Break-up of porous germanium ligaments by surface diffusion: inference from ripple growth

A cylindrical ligament lowers its surface area when it develops a ripple longer than its circumference, and surface diffusion makes such a ripple grow. Shorter ripples decay. The rates at several wavelengths determine both the radius of the ligament and its coefficient of surface transport, and a rate at a second temperature adds the activation energy.

1. Premises and conventions

(P1) A ligament is an infinitely long, axially symmetric body with local radius r(z, t), close to a circular cylinder of radius R. It consists of one kind of atom, of volume Ω; implanted tin is not a separate species in the model. It is free of elastic stress, and its surface energy γ per unit area is isotropic and uniform.

(P2) Matter moves by surface diffusion alone. The surface carries Nₛ mobile atoms per unit area with diffusion coefficient Dₛ, both uniform. It is in local equilibrium, so that the Gibbs–Thomson and Nernst–Einstein relations apply.

(P3) The ripple is r = R + ε(t) cos qz, with wavelength λ = 2π/q. Its motion is treated to first order in ε/R and qε.

(P4) The temperature T is constant during an anneal. R, γ, Ω and Nₛ do not depend on it, and Dₛ = D₀ exp(−E/kT), with Boltzmann's constant k, a constant D₀ and the activation energy E.

Errors are propagated to first order. The sign ± introduces one standard error, var and cov denote variance and covariance, and s(Q) = √(var Q)/Q is the relative standard error of a positive quantity Q.

2. Statements

Growth law. The amplitude follows ε(t) = ε(0) exp(ωt), with

ω = (B/R⁴)(qR)²[1 − (qR)²],  B = DₛγΩ²Nₛ/(kT).  (1)

The transport coefficient B has the dimension length⁴/time. Ripples grow when λ exceeds the neutral wavelength λ₀ = 2πR. The fastest wavelength and its growth time, in which the amplitude is multiplied by e, are

λₘ = 2π√2 R,  τ = 4R⁴/B.  (2)

Inversion. Let M ligaments of the same radius, each with one ripple of known wavelength λᵢ, be annealed together for a time t. Put uᵢ = (2π/λᵢ)², yᵢ = ln[εᵢ(t)/εᵢ(0)] and A = B/R². Then (1) reads

yᵢ = t(Auᵢ − Buᵢ²).  (3)

With the sums Sₚ = Σuᵢᵖ and Yₚ = Σuᵢᵖyᵢ over the ligaments, and Δ = S₂S₄ − S₃², the least-squares estimates are

A = (S₄Y₁ − S₃Y₂)/(tΔ),  B = (S₃Y₁ − S₂Y₂)/(tΔ).  (4)

They exist if at least two wavelengths differ. When both estimates are positive they give

R = √(B/A),  τ = 4B/A².  (5)

Errors from the amplitudes. Let each amplitude reading have an independent relative standard error s₀. Each yᵢ then has the standard error σ = √2 s₀, and

var A = σ²S₄/(t²Δ),  var B = σ²S₂/(t²Δ),  cov(A, B) = σ²S₃/(t²Δ).  (6)

The correlation coefficient is ρ = S₃/√(S₂S₄). Any quantity Q proportional to AᵐBⁿ has

s(Q)² = m²s(A)² + n²s(B)² + 2mnρ s(A)s(B).  (7)

For R and λₘ the exponents are m = −1/2 and n = 1/2. For τ they are m = −2 and n = 1.

Activation energy. Let the fitted anneal have temperature T₁ and duration t₁. Let a further ligament of the same radius, with u = u*, give the logarithmic amplitude ratio y* in a time t₂ at T₂. Write ŷ for the fitted value of (3) at u*, and put ω₁ = ŷ/t₁, ω₂ = y*/t₂ and G = 1/T₁ − 1/T₂. Then

E = (k/G) ln[T₂ω₂/(T₁ω₁)].  (8)

If the two temperatures have independent standard errors θ,

var E = (kσ/G)²[1/y*² + H/ŷ²] + (θ/G)²[(E − kT₁)²/T₁⁴ + (E − kT₂)²/T₂⁴],  (9)

where H = u*²(S₄ − 2u*S₃ + u*²S₂)/Δ.

Errors from calibration. A relative standard error η of the common length scale contributes 4η to s(B) and η to s(R), and nothing to the errors of τ and E. When B and τ are assigned to the nominal temperature T₁, the temperature error contributes gθ to s(B) and to s(τ), with

g = (E − kT₁)/(kT₁²).  (10)

3. The problem

The data are made for the exercise and rounded as readings are. They stand for ligaments in a porous germanium layer produced by tin implantation at 350 °C. Five ligaments of a common, unknown radius are annealed afterwards, with the beam off, at that same temperature, T₁ = 623.15 K, for t₁ = 300 s.

Ligament | λ (nm) | ε before (nm) | ε after (nm)
1 | 60 | 0.80 | 0.24
2 | 75 | 0.45 | 0.61
3 | 100 | 0.40 | 0.85
4 | 120 | 0.42 | 0.75
5 | 150 | 0.50 | 0.85

A sixth ligament, of the same radius and with the wavelength of ligament 3, is annealed at 400 °C (T₂ = 673.15 K) for t₂ = 60 s. Its amplitude rises from 0.38 nm to 0.84 nm.

Each amplitude has an independent relative standard error s₀ = 4 %, rounding included. The length scale has η = 2 %, and each temperature has θ = 2 K. These errors are mutually independent. The durations, and the wavelengths apart from their common scale, are taken as free of error.

Required are R, B, λₘ, τ and E with their errors, and the surface diffusion coefficient that they imply.

4. Solution

Ligament 1 smooths out while the other four roughen. By (1) the neutral wavelength therefore lies between λ₁ and λ₂, which places R between 9.55 nm and 11.9 nm before any fit.

The sums needed in (4) are

S₂ = 1.9570 × 10⁻⁴ nm⁻⁴, S₃ = 1.7520 × 10⁻⁶ nm⁻⁶, S₄ = 1.7197 × 10⁻⁸ nm⁻⁸,
Y₁ = −0.0055716 nm⁻², Y₂ = −1.1206 × 10⁻⁴ nm⁻⁴.

They give A = 1.13 nm²/s and B = 137 nm⁴/s. The data compare with the fit as follows, each yᵢ having the standard error σ = 0.057.

Ligament | y from the data | y from the fit
1 | -1.204 | -1.220
2 | 0.304 | 0.359
3 | 0.754 | 0.700
4 | 0.580 | 0.622
5 | 0.531 | 0.470

The sum of the squared residuals divided by σ² is χ² = 3.6. For a correct linear model with two parameters and five independent, normally distributed errors, χ² has mean 3 and standard deviation √6. The value found lies within one standard deviation of that mean. The expansion parameters of (P3) stay below one tenth for all six ligaments: the largest ε/R is 0.077 and the largest qε is 0.084.

At the wavelength shared by the two anneals, ω₁ = 0.00233 s⁻¹ and ω₂ = 0.0132 s⁻¹. Equations (2), (5) and (8) then give the parameters of the model, here with all errors combined and with B and τ referred to T₁:

R = 11.00 ± 0.23 nm
B = 137 ± 16 nm⁴/s
λₘ = 97.8 ± 2.0 nm
τ = 428 ± 38 s
E = 1.31 ± 0.09 eV

The amplitude errors alone give s(A) = 4.0 %, s(B) = 3.5 % and ρ = 0.955. The relative errors, in percent, are made up as follows; independent contributions add in quadrature.

Quantity | amplitudes | length scale | temperature | total
B | 3.5 | 8.0 | 7.5 | 11.5
R, λₘ | 0.6 | 2.0 | 0 | 2.1
τ | 4.8 | 0 | 7.5 | 8.9

In each row a calibration error exceeds the amplitude error. In the error of E, the amplitudes account for 0.062 eV and the temperatures for 0.071 eV.

The quantities Dₛ, γ, Ω and Nₛ enter (1) through the product DₛγΩ²Nₛ, so ripple data cannot separate them. With the assumed model values γ = 1 J/m², Ω = 0.02 nm³ and Nₛ = 8 nm⁻²,

Dₛ = BkT₁/(γΩ²Nₛ) = 3.7 × 10⁻¹² cm²/s.

This value belongs to the model. It carries the relative error of B and changes in inverse proportion to the assumed product γΩ²Nₛ. The values of R, B, λₘ, τ and E do not depend on these three assumed numbers.

5. Proof of the growth law

Let primes denote derivatives with respect to z. The sum of the principal curvatures of a surface of revolution, counted positive for a solid cylinder, is

κ = 1/[r√(1 + r′²)] − r″/(1 + r′²)^(3/2).

By the Gibbs–Thomson relation the chemical potential of a surface atom exceeds that on a flat surface by γΩκ. The element of arc length along the profile is √(1 + r′²) dz. The Nernst–Einstein relation therefore gives the number of atoms crossing unit length of circumference in unit time as

J = −(DₛNₛγΩ/kT) κ′/√(1 + r′²).

A slice of thickness dz has the volume πr² dz, and the volume current along the surface is 2πrΩJ. Conservation of atoms requires ∂(πr²)/∂t = −(2πrΩJ)′, that is,

∂r/∂t = (B/r)[rκ′/√(1 + r′²)]′,  (11)

with B as defined in (1).

Insert r = R + ε cos qz. To first order, 1/r = 1/R − (ε/R²) cos qz, −r″ = q²ε cos qz, and r′² drops out. Hence

κ = 1/R + (q² − 1/R²) ε cos qz.

The term −1/R² lowers the chemical potential at a bulge and draws atoms toward it. The term q² raises it and drives them away. Since κ′ is already of first order, the other factors in (11) take their unperturbed values, and ∂r/∂t = Bκ″. This gives

dε/dt = Bq²(1/R² − q²) ε,

which is (1). The rate is positive for 0 < qR < 1, that is, for λ > 2πR. With x = qR,

x²(1 − x²) = 1/4 − (x² − 1/2)².

The rate is thus greatest at qR = 1/√2, where it equals B/(4R⁴). The corresponding wavelength and the reciprocal of this rate are (2).

The growth law (1) thus changes sign at λ₀ = 2πR and has its maximum 1/τ at λₘ. The figure shows it against wavelength at T₁, for the fitted R = 11.0 nm and B = 137 nm⁴/s, together with the rates yᵢ/t₁ of the five ligaments. The rate falls steeply below λ₀ = 69.1 nm, where ligament 1 lies, and declines only slowly beyond the maximum at λₘ = 97.8 nm, which is close to the wavelength of ligament 3.

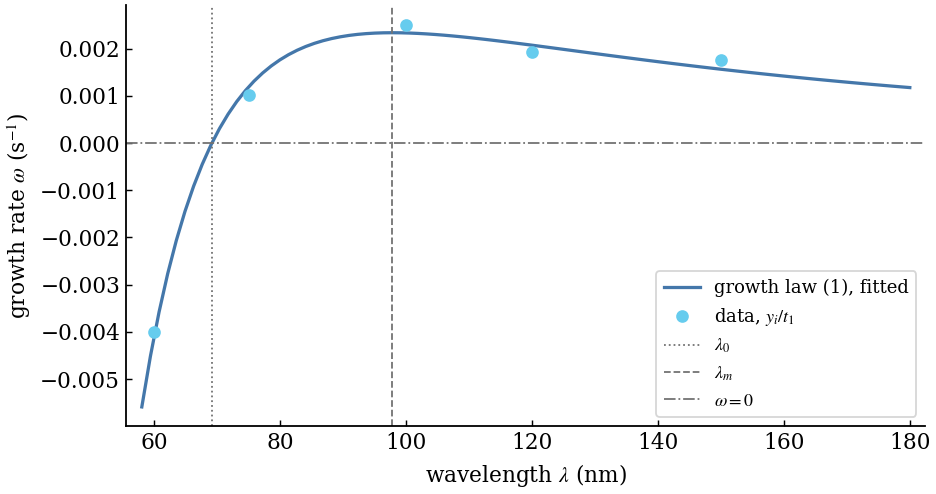

The same threshold follows from the surface area. Write r = r₀ + ε cos qz and hold the volume fixed, so that r₀² + ε²/2 = R². To second order in ε, the mean of 2πr√(1 + r′²) over a wavelength is 2πr₀(1 + q²ε²/4), and r₀ = R − ε²/(4R). The area per unit length is then

2πR{1 + [(qR)² − 1] ε²/(4R²)}.

The ripples that grow are those that reduce the area.

6. Proof of the inversion and of its errors

The logarithm of ε(t)/ε(0) is ωt, and ω = (B/R²)q² − Bq⁴, which proves (3). The model is linear in A and B, although it is not linear in R. An error in an amplitude changes its logarithm by δε/ε. Each yᵢ is the difference of two such logarithms with independent errors, so var yᵢ = 2s₀² = σ². Because all yᵢ have the same variance, they receive equal weights.

Setting the derivatives of Σ[yᵢ − t(Auᵢ − Buᵢ²)]² with respect to A and B to zero gives

S₂A − S₃B = Y₁/t,  S₃A − S₄B = Y₂/t.

The solution is (4). Expanding the square in the double sum shows that

Δ = (1/2) Σᵢ Σⱼ uᵢ²uⱼ²(uᵢ − uⱼ)²,

so Δ is positive as soon as two wavelengths differ. Data at a single wavelength fix one combination, A − Bu, and leave R undetermined. Equation (5) follows from A = B/R² and from 4R⁴/B = 4B/A².

The estimates (4) are linear in the data: A = Σαᵢyᵢ and B = Σβᵢyᵢ, with

αᵢ = (S₄uᵢ − S₃uᵢ²)/(tΔ),  βᵢ = (S₃uᵢ − S₂uᵢ²)/(tΔ).

For independent yᵢ, var A = σ²Σαᵢ², var B = σ²Σβᵢ² and cov(A, B) = σ²Σαᵢβᵢ. The sums over the numerators are

Σ(S₄uᵢ − S₃uᵢ²)² = S₄²S₂ − S₄S₃² = S₄Δ,
Σ(S₃uᵢ − S₂uᵢ²)² = S₂²S₄ − S₂S₃² = S₂Δ,
Σ(S₄uᵢ − S₃uᵢ²)(S₃uᵢ − S₂uᵢ²) = S₂S₃S₄ − S₃³ = S₃Δ.

Division by t²Δ² proves (6). For Q proportional to AᵐBⁿ, small changes obey δQ/Q = m δA/A + n δB/B. Squaring and averaging gives (7).

The correlation is positive, and m and n have opposite signs for both R and τ, so the cross term in (7) reduces their errors. For the present data the amplitudes contribute 0.61 % to s(R); omitting the cross term would give 2.7 %.

The variances (6) depend on the wavelengths, the duration and σ, and not on the values of yᵢ. They can therefore be compared for different choices of wavelengths. Without ligament 1, the standard error of B from the amplitudes would be 2.5 times as large. The one decaying ripple thus lowers that error by more than half.

7. Proof of the calibration errors

Suppose that every length is read too large by a factor c. The amplitude ratios, and with them the yᵢ, are unchanged, while each uᵢ is divided by c². In (4), Δ is divided by c¹², the numerator of A by c¹⁰ and the numerator of B by c⁸. Hence A is multiplied by c² and B by c⁴. By (5), R is multiplied by c and τ is unchanged. The fitted values of (3) are unchanged as well, and so is E. For c close to 1 with standard error η, the contributions are 4η to s(B) and η to s(R).

By (P4), B is proportional to exp(−E/kT)/T. Its logarithmic derivative is

d ln B/dT = E/(kT²) − 1/T,

which at T₁ is (10). The fit returns B at the temperature that the ligaments had. If this differs from the nominal value by δT, the B assigned to the nominal temperature is off by the fraction g δT. A changes by the same fraction, so R is unaffected, and τ = 4R⁴/B is off by −g δT.

8. Proof of the activation energy and of its error

At equal R and q, equation (1) gives ω₂/ω₁ = B(T₂)/B(T₁). By (P4) this ratio equals (T₁/T₂) exp(EG/k), and solving for E gives (8).

At fixed temperatures, δE = (k/G)(δy*/y* − δŷ/ŷ). The two terms are independent, since the sixth ligament does not enter the fit. The variance of y* is σ². That of ŷ = t₁(Au* − Bu*²) is, by (6),

var ŷ = t₁²[u*² var A − 2u*³ cov(A, B) + u*⁴ var B] = Hσ².

This gives the first term of (9). Here H = 0.34, less than 1, so the fitted rate at T₁ is more precise than the rate taken from ligament 3 by itself.

At fixed rates, differentiation of (8), with ∂G/∂T₁ = −1/T₁² and ∂G/∂T₂ = 1/T₂², gives

∂E/∂T₁ = (E − kT₁)/(GT₁²),  ∂E/∂T₂ = −(E − kT₂)/(GT₂²).

Multiplying each by θ and adding the squares gives the second term of (9).

9. Consequences for break-up

Define the break-up time tₓ as the time at which the first-order solution for the fastest ripple, continued beyond the range of (P3), would reach ε = R. For an initial amplitude ε₀ this convention gives

tₓ = τL,  L = ln(R/ε₀).

With an assumed ε₀ = 0.1 nm, the model has L = 4.70 and tₓ = 2000 s at T₁. At T₂ the time is shorter by the factor ω₂/ω₁ = 5.7, and equals 350 s. At fixed ε₀/R it is proportional to R⁴, so a ligament of twice the radius takes 16 times as long.

At fixed ε₀, small changes obey δtₓ/tₓ = δτ/τ + δR/(RL). Equation (7) therefore applies with m = −2 − 1/(2L) and n = 1 + 1/(2L), and the amplitude errors contribute 4.9 % to s(tₓ) at T₁. Halving the assumed ε₀ adds τ ln 2 = 300 s, which is more than that contribution.

Suppose that each length λₘ of the ligament ends as one sphere of radius b. Conservation of volume, 4πb³/3 = πR²λₘ, gives

b = (3π/√2)^(1/3) R = 1.88 R = 20.7 nm.

The diameter 2b is smaller than the spacing λₘ, so the spheres are separate. Their area is the fraction 4πb²/(2πRλₘ) = 3R/(2b) = 0.797 of the area of the cylinder.

A condition for preserving the ligaments follows within (P3). Since ω cannot exceed 1/τ, no small ripple grows by more than the factor e during an anneal of duration tₐ if τ ≥ tₐ, that is, if

R ≥ Rₐ = (Btₐ/4)^(1/4).

The relative error of Rₐ is one quarter of that of B. For tₐ = 3600 s at T₁ the model gives Rₐ = 18.7 ± 0.5 nm. The inferred radius of 11.0 nm is below this limit.